# Appendix: Composition and disentangling formulas for SU(2)

## A.1 Premises and conventions

Angular momenta are measured in units of $\hbar$. All spaces are finite-dimensional, so the exponential series converges for every matrix, and $e^{T+T'}=e^Te^{T'}$ when $T$ and $T'$ commute. The rightmost factor of a product acts first. A star denotes complex conjugation, $\mathbb 1$ is the identity, and $\arg$ takes values in $(-\pi,\pi]$.

In the basis $|{\uparrow}\rangle,|{\downarrow}\rangle$ the Pauli matrices are

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\qquad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Each squares to $\mathbb 1$, different ones anticommute, and $\sigma_x\sigma_y=i\sigma_z$ holds with its cyclic permutations. Expanding in components therefore gives, for any vectors $\mathbf n$ and $\mathbf m$,

$$(\mathbf n\cdot\boldsymbol\sigma)(\mathbf m\cdot\boldsymbol\sigma)=(\mathbf n\cdot\mathbf m)\,\mathbb 1+i(\mathbf n\times\mathbf m)\cdot\boldsymbol\sigma. \tag{A1}$$

The spin-1/2 operators are $\mathbf S=\boldsymbol\sigma/2$, with $S_+=S_x+iS_y=|{\uparrow}\rangle\langle{\downarrow}|$ and $S_-=S_+^\dagger$.

For a spin $j=1/2,1,3/2,\dots$ put $N=2j$. The orthonormal state with magnetic quantum number $q-j$ is written $|q\rangle$, where $q=0,1,\dots,N$. With Condon–Shortley phases the spin operators are defined by

$$J_z|q\rangle=(q-j)|q\rangle,\qquad J_+|q\rangle=\sqrt{(q+1)(N-q)}\;|q+1\rangle,\qquad J_-=J_+^\dagger, \tag{A2}$$

and $J_\pm=J_x\pm iJ_y$. They obey $[J_z,J_\pm]=\pm J_\pm$ and $[J_+,J_-]=2J_z$.

## A.2 The exponential of a traceless matrix

Every traceless complex $2\times2$ matrix can be written with three complex numbers $\alpha,\beta,\gamma$ as

$$T=\alpha S_++\beta S_-+\gamma S_z=\begin{pmatrix}\gamma/2&\alpha\\ \beta&-\gamma/2\end{pmatrix}.$$

Multiplication gives $T^2=w^2\mathbb 1$ with $w^2=\gamma^2/4+\alpha\beta$. The even powers are thus $T^{2l}=w^{2l}\mathbb 1$ and the odd powers $T^{2l+1}=w^{2l}T$. Summing the two parts of the exponential series separately,

$$e^T=\cosh w\;\mathbb 1+\frac{\sinh w}{w}\,T. \tag{A3}$$

Both coefficients are even in $w$, so the choice of square root does not matter; at $w=0$ the quotient is given its limit, 1. The determinant of (A3) is $\cosh^2w-\sinh^2w=1$.

Now let $a$ be real and $\mathbf n$ a real unit vector. By (A1), $T=ia\,\mathbf n\cdot\boldsymbol\sigma$ has $w^2=-a^2$, and (A3) becomes

$$e^{ia\,\mathbf n\cdot\boldsymbol\sigma}=\cos a\;\mathbb 1+i\sin a\;\mathbf n\cdot\boldsymbol\sigma. \tag{A4}$$

The exponent is anti-Hermitian, so this matrix is unitary. Having unit determinant, it belongs to SU(2).

## A.3 Composition for spin 1/2

Take real $a,b$ and real unit vectors $\mathbf n,\mathbf m$. The product of two factors of the form (A4) has four terms:

$$e^{ia\,\mathbf n\cdot\boldsymbol\sigma}e^{ib\,\mathbf m\cdot\boldsymbol\sigma}=\cos a\cos b\;\mathbb 1+i\sin a\cos b\;\mathbf n\cdot\boldsymbol\sigma+i\cos a\sin b\;\mathbf m\cdot\boldsymbol\sigma-\sin a\sin b\,(\mathbf n\cdot\boldsymbol\sigma)(\mathbf m\cdot\boldsymbol\sigma).$$

Reducing the last term with (A1) brings the product to the form $v_0\mathbb 1+i\,\mathbf v\cdot\boldsymbol\sigma$, with the real coefficients

$$\begin{aligned}v_0&=\cos a\cos b-(\mathbf n\cdot\mathbf m)\sin a\sin b,\\ \mathbf v&=\sin a\cos b\;\mathbf n+\cos a\sin b\;\mathbf m-\sin a\sin b\;\mathbf n\times\mathbf m.\end{aligned} \tag{A5}$$

To write this as a single exponential we need $v_0^2+|\mathbf v|^2=1$. Put $x=\mathbf n\cdot\mathbf m$. The vector $\mathbf n\times\mathbf m$ is orthogonal to $\mathbf n$ and $\mathbf m$ and has squared length $1-x^2$, so

$$\begin{aligned}v_0^2&=\cos^2a\cos^2b-2x\sin a\cos a\sin b\cos b+x^2\sin^2a\sin^2b,\\ |\mathbf v|^2&=\sin^2a\cos^2b+\cos^2a\sin^2b+2x\sin a\cos a\sin b\cos b+(1-x^2)\sin^2a\sin^2b.\end{aligned}$$

In the sum the terms containing $x$ cancel, and the rest is $(\cos^2a+\sin^2a)(\cos^2b+\sin^2b)=1$. There is therefore a unique $c$ in $[0,\pi]$ with $\cos c=v_0$, and it satisfies $\sin c=|\mathbf v|$. Reading (A4) from right to left gives the composition formula

$$e^{ia\,\mathbf n\cdot\boldsymbol\sigma}e^{ib\,\mathbf m\cdot\boldsymbol\sigma}=e^{ic\,\mathbf k\cdot\boldsymbol\sigma},\qquad \cos c=v_0,\qquad \mathbf k\sin c=\mathbf v. \tag{A6}$$

For $\mathbf v\neq0$ this fixes the unit vector $\mathbf k$. For $\mathbf v=0$ the product is $\pm\mathbb 1$, the angle $c$ is 0 or $\pi$, and any unit vector serves as $\mathbf k$.

Exchanging the two factors leaves $v_0$ unchanged and reverses the cross product in (A5). The two orders thus have the same $c$, and the factors commute if and only if $\sin a\sin b\;\mathbf n\times\mathbf m=0$.

## A.4 Triangular factorisation for spin 1/2

Consider any complex matrix of unit determinant,

$$g=\begin{pmatrix}A&B\\C&D\end{pmatrix},\qquad AD-BC=1.$$

Since $S_\pm^2=0$, the series for $e^{\tau S_+}$ and $e^{\rho S_-}$ end after the linear term, while $e^{\eta S_z}$ is diagonal. For complex $\tau,\eta,\rho$,

$$e^{\tau S_+}e^{\eta S_z}e^{\rho S_-}=\begin{pmatrix}1&\tau\\0&1\end{pmatrix}\begin{pmatrix}e^{\eta/2}&0\\0&e^{-\eta/2}\end{pmatrix}\begin{pmatrix}1&0\\ \rho&1\end{pmatrix}=\begin{pmatrix}e^{\eta/2}+\tau\rho\,e^{-\eta/2}&\tau e^{-\eta/2}\\ \rho\,e^{-\eta/2}&e^{-\eta/2}\end{pmatrix}.$$

If $D\neq0$, comparison of the lower right entry and the two off-diagonal entries with those of $g$ gives

$$g=e^{\tau S_+}e^{\eta S_z}e^{\rho S_-},\qquad e^{-\eta/2}=D,\qquad \tau=\frac BD,\qquad \rho=\frac CD. \tag{A7}$$

The remaining entry agrees as well, because it equals $(1+BC)/D=A$ by the determinant condition. The numbers $\tau$ and $\rho$ are unique, and $\eta$ is fixed up to multiples of $4\pi i$.

Multiplying the three matrices in the opposite order gives a first row $(e^{\eta'/2},\ \tau'e^{\eta'/2})$ and a lower left entry $\rho'e^{\eta'/2}$. For $A\neq0$ the same comparison yields

$$g=e^{\rho'S_-}e^{\eta'S_z}e^{\tau'S_+},\qquad e^{\eta'/2}=A,\qquad \tau'=\frac BA,\qquad \rho'=\frac CA. \tag{A8}$$

## A.5 Transfer to arbitrary spin

The factors in (A7) need not be unitary. To carry the identity over to spin $j$ we construct a map that preserves products of complex matrices, unitary or not.

Take the tensor product of $N=2j$ copies of the spin-1/2 space, and in it the subspace of vectors unchanged by every permutation of the copies. A vector of this subspace has equal coefficients on all product states with the same number of up spins. An orthonormal basis is therefore

$$|q\rangle=\binom Nq^{-1/2}\sum(\text{product states with }q\text{ up spins}),\qquad q=0,\dots,N.$$

For a $2\times2$ matrix $T$, let $T_i$ act as $T$ on copy $i$ and as the identity on the others, and put $T^{(N)}=T_1+\dots+T_N$. This sum commutes with the permutations and so maps the symmetric subspace into itself.

**The generators.** A product state with $q$ up spins is an eigenvector of $S_z^{(N)}$ with eigenvalue $q/2-(N-q)/2=q-j$. The operator $S_+^{(N)}$ turns one down spin up in all possible ways, and each product state with $q+1$ up spins is reached from $q+1$ product states with $q$ up spins. Hence

$$S_+^{(N)}|q\rangle=(q+1)\binom N{q+1}^{1/2}\binom Nq^{-1/2}|q+1\rangle=\sqrt{(q+1)(N-q)}\;|q+1\rangle.$$

The operator $S_-^{(N)}$ is the adjoint of $S_+^{(N)}$. These are the relations (A2), so on the symmetric subspace $\mathbf S^{(N)}=\mathbf J$.

**Products.** The operator $g\otimes\dots\otimes g$, with $N$ factors, also commutes with the permutations. Call its restriction to the symmetric subspace $\Pi_j(g)$. Tensor products multiply copy by copy, so

$$\Pi_j(gg')=\Pi_j(g)\,\Pi_j(g'). \tag{A9}$$

**Exponentials.** The $T_i$ act on different copies and commute. Therefore $\exp T^{(N)}=e^{T_1}\cdots e^{T_N}=e^T\otimes\dots\otimes e^T$. Restricting both sides to the symmetric subspace gives, for all complex $\alpha,\beta,\gamma$,

$$\Pi_j\!\left(e^{\alpha S_++\beta S_-+\gamma S_z}\right)=e^{\alpha J_++\beta J_-+\gamma J_z}. \tag{A10}$$

Suppose that two products of exponentials of complex linear combinations of $S_+,S_-,S_z$ are equal as $2\times2$ matrices. Apply $\Pi_j$ to both, split the products with (A9), and convert each factor with (A10). The result is the same identity with $\mathbf J$ in place of $\mathbf S$ and with unchanged coefficients. A sign in the spin-1/2 identity is carried over according to $\Pi_j(-\mathbb 1)=(-1)^{2j}\mathbb 1$, since each of the $N$ copies contributes a factor $-1$.

## A.6 The formulas for spin j

With $\boldsymbol\sigma=2\mathbf S$, the transfer of (A6) is

$$e^{2ia\,\mathbf n\cdot\mathbf J}\,e^{2ib\,\mathbf m\cdot\mathbf J}=e^{2ic\,\mathbf k\cdot\mathbf J}, \tag{A11}$$

with the same $c$ and $\mathbf k$ for every $j$.

Next, insert the entries of (A3) into (A7) and transfer the result. This gives the general disentangling formula

$$e^{\alpha J_++\beta J_-+\gamma J_z}=e^{\tau J_+}e^{\eta J_z}e^{\rho J_-}, \tag{A12}$$

$$e^{-\eta/2}=D=\cosh w-\frac\gamma2\,\frac{\sinh w}{w},\qquad \tau=\frac\alpha D\,\frac{\sinh w}{w},\qquad \rho=\frac\beta D\,\frac{\sinh w}{w},$$

under the condition $D\neq0$. The middle factor acts as $e^{\eta J_z}|q\rangle=D^{N-2q}|q\rangle$. This is an integer power of $D$, so the branch chosen for $\eta$ has no effect.

Now specialise to the unitary displacement operator

$$R_j(z)=e^{zJ_+-z^*J_-},\qquad z=re^{i\varphi},\quad r\ge0.$$

Here $\alpha=z$, $\beta=-z^*$ and $\gamma=0$, so $w^2=-r^2$, and (A3) gives

$$R_{1/2}(z)=\begin{pmatrix}\cos r&e^{i\varphi}\sin r\\-e^{-i\varphi}\sin r&\cos r\end{pmatrix}. \tag{A13}$$

For $\cos r\neq0$ the parameters in (A7) are

$$\tau=\frac z{|z|}\tan|z|,\qquad \rho=-\tau^*,\qquad e^{-\eta/2}=\cos r, \tag{A14}$$

with $\tau=0$ at $z=0$. Because $1+|\tau|^2=1/\cos^2r$, the last condition is solved by $\eta=\ln(1+|\tau|^2)$ when $\cos r>0$, and by $\eta=\ln(1+|\tau|^2)+2\pi i$ when $\cos r<0$. In the second case the middle factor contains $e^{2\pi iJ_z}=(-1)^{2j}\mathbb 1$. With $s$ the sign of $\cos|z|$, both cases read

$$\boxed{\,e^{zJ_+-z^*J_-}=s^{2j}\;e^{\tau J_+}\,e^{\ln(1+|\tau|^2)J_z}\,e^{-\tau^*J_-}\,} \tag{A15}$$

The prefactor is 1 for every $j$ when $|z|<\pi/2$, and for integer $j$ whenever $\cos|z|\neq0$. For half-integer $j$ and $\cos|z|<0$ it is $-1$.

Since (A13) has $A=D$, the factorisation (A8) holds with $\tau'=\tau$, $\rho'=-\tau^*$ and $\eta'=-\eta$. The opposite ordering is thus

$$e^{zJ_+-z^*J_-}=s^{2j}\;e^{-\tau^*J_-}\,e^{-\ln(1+|\tau|^2)J_z}\,e^{\tau J_+}. \tag{A16}$$

The condition $D\neq0$ cannot be dropped from (A12) for any $j\ge1/2$. The state $|0\rangle$ has all spins down, so $\langle0|\Pi_j(g)|0\rangle=D^N$. On the other hand, $J_-|0\rangle=0$ and $\langle0|J_+=0$ imply

$$\langle0|e^{\tau J_+}e^{\eta J_z}e^{\rho J_-}|0\rangle=e^{-j\eta},$$

which is nonzero for every finite $\eta$. No factorisation of this form exists at $D=0$, which for the displacement operator means $\cos|z|=0$.

## A.7 Two consequences

**Matrix elements.** Applying (A2) repeatedly, and keeping the one term of the exponential series that connects the two states, gives for $p\ge l$

$$\langle p|e^{\tau J_+}|l\rangle=\frac{\tau^{p-l}}{(p-l)!}\sqrt{\frac{p!\,(N-l)!}{l!\,(N-p)!}},$$

and zero for $p<l$. The matrix of $J_-$ is the transpose of that of $J_+$, so $\langle l|e^{\rho J_-}|q\rangle$ is the same expression with $\rho$ and $q$ in place of $\tau$ and $p$. Insert a complete set of states $|l\rangle$ next to the diagonal factor in the transferred form of (A7). The parameters combine as $\tau^{p-l}D^{N-2l}\rho^{q-l}=B^{p-l}C^{q-l}D^{N-p-q}$, and for $D\neq0$

$$\langle p|\Pi_j(g)|q\rangle=\frac{D^{N-p-q}}{\sqrt{p!\,q!\,(N-p)!\,(N-q)!}}\sum_{l=0}^{\min(p,q)}l!\,(N-l)!\binom pl\binom ql B^{p-l}C^{q-l}. \tag{A17}$$

For $q=0$ one term remains, $\binom Np^{1/2}B^pD^{N-p}$. When $g$ is unitary, $|B|^2+|D|^2=1$, and the squared moduli of these amplitudes form a binomial distribution with parameter $|B|^2$.

**Two displacements.** Let $z_1,z_2$ have moduli $r_1,r_2$ with nonzero cosines, and let $\tau_1,\tau_2$ follow from (A14). Multiplying two matrices (A13), the second column of $R_{1/2}(z_2)R_{1/2}(z_1)$ is

$$B=\cos r_1\cos r_2\,(\tau_1+\tau_2),\qquad D=\cos r_1\cos r_2\,(1-\tau_2^*\tau_1).$$

The second column of $R_{1/2}(z_3)\,e^{-i\chi S_z}$ has the entries $\tau_3e^{i\chi/2}\cos r_3$ and $e^{i\chi/2}\cos r_3$. A matrix of SU(2) is fixed by its second column, because $g^{-1}=g^\dagger$ requires $A=D^*$ and $C=-B^*$. For $D\neq0$, equating the columns and transferring to spin $j$ gives

$$R_j(z_2)R_j(z_1)=R_j(z_3)\,e^{-i\chi J_z},\qquad \tau_3=\frac{\tau_1+\tau_2}{1-\tau_2^*\tau_1},\qquad \chi=2\arg D. \tag{A18}$$

Here $z_3$ has the phase of $\tau_3$ and the modulus $r_3=\arctan|\tau_3|$. The moduli of the entries then match, since $|B|^2+|D|^2=1$ gives $|D|=(1+|\tau_3|^2)^{-1/2}=\cos r_3$.

## A.8 Illustration: a stack of two quartz plates

**Model.** A plane wave of vacuum wavelength $\lambda$ travels along the $Z$ axis of a right-handed frame $X,Y,Z$, with time dependence $e^{-i\omega t}$. It crosses two plates at normal incidence. Each plate is taken to be lossless and non-reflecting, with two linearly polarised eigenwaves. Its optic axis lies in the plane of the plate, at an angle $\theta$ measured from $X$ towards $Y$.

A plate of thickness $d$ multiplies the field component along the axis by $e^{2\pi in_ed/\lambda}$ and the perpendicular component by $e^{2\pi in_od/\lambda}$, where $n_e$ and $n_o$ are the two refractive indices. We remove the common phase set by the mean index. The factors left are $e^{\pm i\delta/2}$, with the retardance $\delta=2\pi\,\Delta n\,d/\lambda$ and $\Delta n=n_e-n_o$.

Identify $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ with the circular polarisations $\mathbf e_\pm=(\mathbf e_X\pm i\mathbf e_Y)/\sqrt2$. The unit vector along the optic axis then has components $e^{\mp i\theta}/\sqrt2$, and its projector is $(\mathbb 1+\mathbf u\cdot\boldsymbol\sigma)/2$ with $\mathbf u=(\cos2\theta,\sin2\theta,0)$. The Jones matrix of the plate is therefore

$$e^{i(\delta/2)\,\mathbf u\cdot\boldsymbol\sigma}=R_{1/2}(z),\qquad z=\frac{i\delta}2\,e^{-2i\theta}. \tag{A19}$$

For the model quartz we assume a birefringence $\Delta n$ = 0.009; the numbers below belong to this model. Let $\lambda$ = 600 nm. The light first meets plate 1, with $d_1$ = 20 µm and $\theta_1=0$, and then plate 2, with $d_2$ = 45 µm and $\theta_2=\pi/6$.

**Composition.** Plate 2 is the left factor in (A6). Thus $a=\delta_2/2$ = 2.121 rad and $b=\delta_1/2$ = 0.942 rad, with $\mathbf n=(1/2,\sqrt3/2,0)$ and $\mathbf m=(1,0,0)$. Equations (A5) and (A6) give $\cos c$ = −0.652, so that $c$ = 2.281 rad, and

$\mathbf k$ = (−0.227, 0.572, 0.788).

The stack reproduces the two eigenvectors of $\mathbf k\cdot\boldsymbol\sigma$ with the phase factors $e^{\pm ic}$. Their projectors are $(\mathbb 1\pm\mathbf k\cdot\boldsymbol\sigma)/2$, so the fractions of their intensity in $\mathbf e_+$ are $(1\pm k_z)/2$, or 0.894 and 0.106. A linear polarisation has the fraction 1/2 and a circular one 0 or 1, so these eigenpolarisations are elliptical. Since $\mathbf n$ and $\mathbf m$ have no third component, $k_z$ comes from the cross product in (A5).

**Equivalent elements.** Turning the field through an angle $\psi$ from $X$ towards $Y$ multiplies $\mathbf e_\pm$ by $e^{\mp i\psi}$, which is the matrix $e^{-2i\psi S_z}$. By (A18), the stack acts as a rotation through $\psi=\chi/2$ = −2.400 rad followed by a single plate. From (A19), that plate has the retardance $\delta_3=2r_3$ = 0.972 rad and its axis at $\theta_3=-\tfrac12\arg(-i\tau_3)$ = −0.226 rad.

**Three photons.** Let three photons share one spatial and temporal mode, and let the stack act on each by the same Jones matrix $g$. Photons are bosons, so their polarisation states form the symmetric subspace of Section A.5 with $j=3/2$. The state $|q\rangle$ has $q$ photons in $\mathbf e_+$, and the stack acts as $\Pi_{3/2}(g)$.

Plate 2 by itself has $\cos|z_2|$ = −0.522, so $s=-1$ in (A15). Its amplitude for leaving $|0\rangle$ unchanged is $-(1+|\tau_2|^2)^{-3/2}$ = −0.143, in agreement with $\cos^3|z_2|$ from the three separate photons.

The plot below shows this amplitude against the thickness $d_2$ at $\lambda$ = 600 nm and $\Delta n$ = 0.009, calculated from (A15) with and without the prefactor $s^{2j}$. The two curves coincide up to $d_2$ = 33.3 µm, where the plate is a half-wave plate, $D=0$ and the factorisation does not exist. Beyond this thickness they have opposite signs, and only the curve with the prefactor follows $\cos^3|z_2|$ towards $-1$.

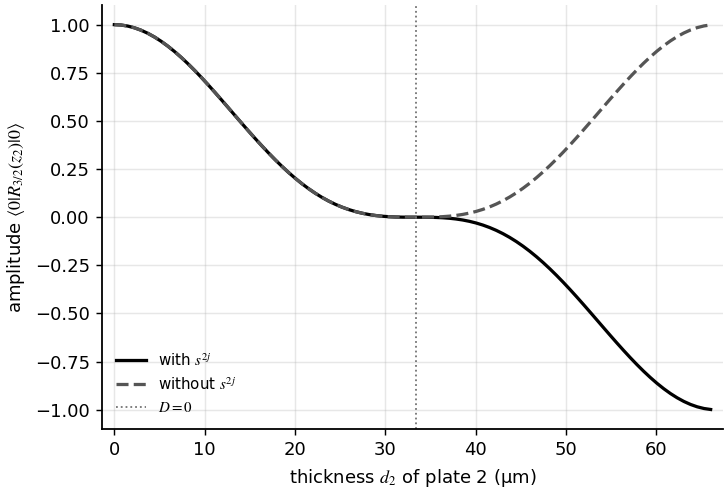

For the whole stack, $g=v_0\mathbb 1+i\,\mathbf v\cdot\boldsymbol\sigma$ has $B=v_y+iv_x$, $C=-B^*$ and $D=v_0-iv_z$. A single photon is converted from $\mathbf e_-$ to $\mathbf e_+$ with probability $|B|^2$ = 0.218. For three photons, the squared moduli of (A17) give the probability of finding $p$ of them in $\mathbf e_+$ behind the stack:

| $p$ | Incident state $q=0$ | Incident state $q=1$ |
|---|---|---|
| 0 | 0.478 | 0.400 |
| 1 | 0.400 | 0.0936 |
| 2 | 0.111 | 0.395 |
| 3 | 0.0104 | 0.111 |

Each column sums to 1 up to rounding, because $\Pi_{3/2}(g)$ is unitary.